# Appendix: Binding energy and sputtering threshold from recoil energies for D⁺ on W

## Model

An ion of mass $M_1$ and energy $E$ enters, at normal incidence, a solid of atoms of mass $M_2>M_1$. The model admits one sequence of two head-on collisions: the ion backscatters from an atom inside the solid, then strikes a surface atom from below. The collisions are binary, elastic and nonrelativistic, with free atoms at rest, and the ion exchanges no other energy. An escaping atom loses the surface binding energy $U$.

For incoming velocity $v$, conservation of momentum and energy gives the ion and atom velocities

$$v_1=\frac{M_1-M_2}{M_1+M_2}\,v,\qquad v_2=\frac{2M_1}{M_1+M_2}\,v .$$

The atom therefore receives the energy fraction

$$g=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

Since $M_1<M_2$, the first collision reverses the ion, leaving it $(1-g)E$. The second gives the surface atom $g(1-g)E$, directed outward. That atom escapes with energy

$$K=sE-U,\qquad s=g(1-g),$$

and $K=0$ defines the threshold of this sequence:

$$E_{\rm th}=\frac{U}{g(1-g)} .$$

## Data

The following $n=5$ readings, made up for this exercise, represent W atoms ejected by D⁺ through this sequence. Each $K_i$ has an independent error of zero mean and standard deviation $\sigma$ = 0.2 eV; the $E_i$ are taken as error-free. The unknowns are $s$, $U$ and $E_{\rm th}$.

| $E_i$ (eV) | $K_i$ (eV) |
|---|---|
| 300 | 3.8 |
| 400 | 7.5 |
| 500 | 11.9 |
| 600 | 16.1 |
| 700 | 19.9 |

## Inversion and error propagation

Let bars denote means and $D=\sum_i(E_i-\bar E)^2$. Minimising $\chi^2=\sum_i(K_i-sE_i+U)^2/\sigma^2$ gives

$$s=\frac1D\sum_i(E_i-\bar E)K_i,\qquad U=s\bar E-\bar K,\qquad E_{\rm th}=\bar E-\frac{\bar K}{s}.$$

Both $\bar K$ and $s$ are linear in the readings, with variances $\sigma^2/n$ and $\sigma^2/D$. Their covariance vanishes because $\sum_i(E_i-\bar E)=0$. To first order, their errors propagate as

$$\delta U=\bar E\,\delta s-\delta\bar K,\qquad \delta E_{\rm th}=\frac{(\bar E-E_{\rm th})\,\delta s-\delta\bar K}{s}.$$

Squaring and averaging yields

$$\sigma_U^2=\sigma^2\left[\frac1n+\frac{\bar E^2}{D}\right],\qquad \sigma_{\rm th}^2=\frac{\sigma^2}{s^2}\left[\frac1n+\frac{(\bar E-E_{\rm th})^2}{D}\right].$$

The data give $s$ = 0.0408 ± 0.0006, $U$ = 8.56 ± 0.33 eV and $E_{\rm th}$ = 209.8 ± 5.0 eV, with $\chi^2$ = 3.2 for three degrees of freedom.

The ion energy $E$ is varied in the plot, which shows the five readings and the line $K=sE-U$ with the fitted values $s$ = 0.0408 and $U$ = 8.56 eV. The line crosses $K=0$ at $E_{\rm th}$ = 209.8 eV, below the lowest measured ion energy of 300 eV, and reaches $-U$ only at $E=0$, still farther from the data. Below the threshold no atom escapes by this sequence, and the line is only an extrapolation.

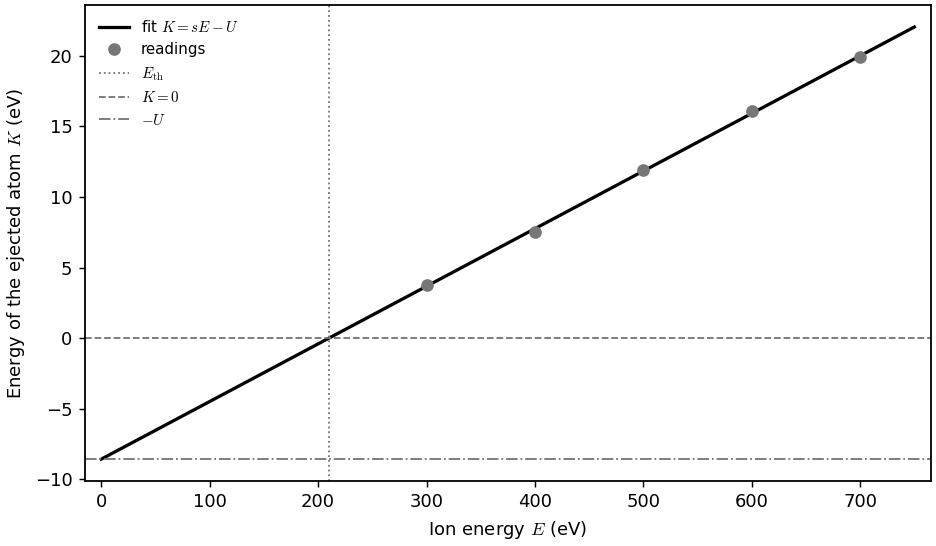

The errors of $U$ and $s$ have the correlation coefficient $\bar E/\sqrt{\bar E^2+D/n}$ = 0.96 and partly cancel in $U/s$. The threshold's relative error, 2.4%, is thus smaller than that of $U$, 3.8%.

## Fixing the slope by the masses

The given masses $M_1$ = 2.014 amu and $M_2$ = 183.84 amu yield $g$ = 0.0429 and $s_0=g(1-g)$ = 0.0410, within one standard deviation of the fitted slope. Imposing $s=s_0$ removes $\delta s$, so that $\sigma_U=\sigma/\sqrt n$ and $\sigma_{\rm th}=\sigma/(s_0\sqrt n)$. The model's parameters become

$U$ = 8.68 ± 0.09 eV and $E_{\rm th}$ = 211.5 ± 2.2 eV.

## Common offsets

If every $K_i$ reads too high by $a$ and every $E_i$ by $b$, the slope and residuals are unchanged, so $\chi^2$ cannot reveal the offsets. The inferred parameters shift by

$$\Delta U=sb-a,\qquad \Delta E_{\rm th}=b-\frac{a}{s}.$$

With $s=s_0$ and $b=0$, an offset $a$ = 0.1 eV lowers the inferred threshold by 2.4 eV, more than its statistical error.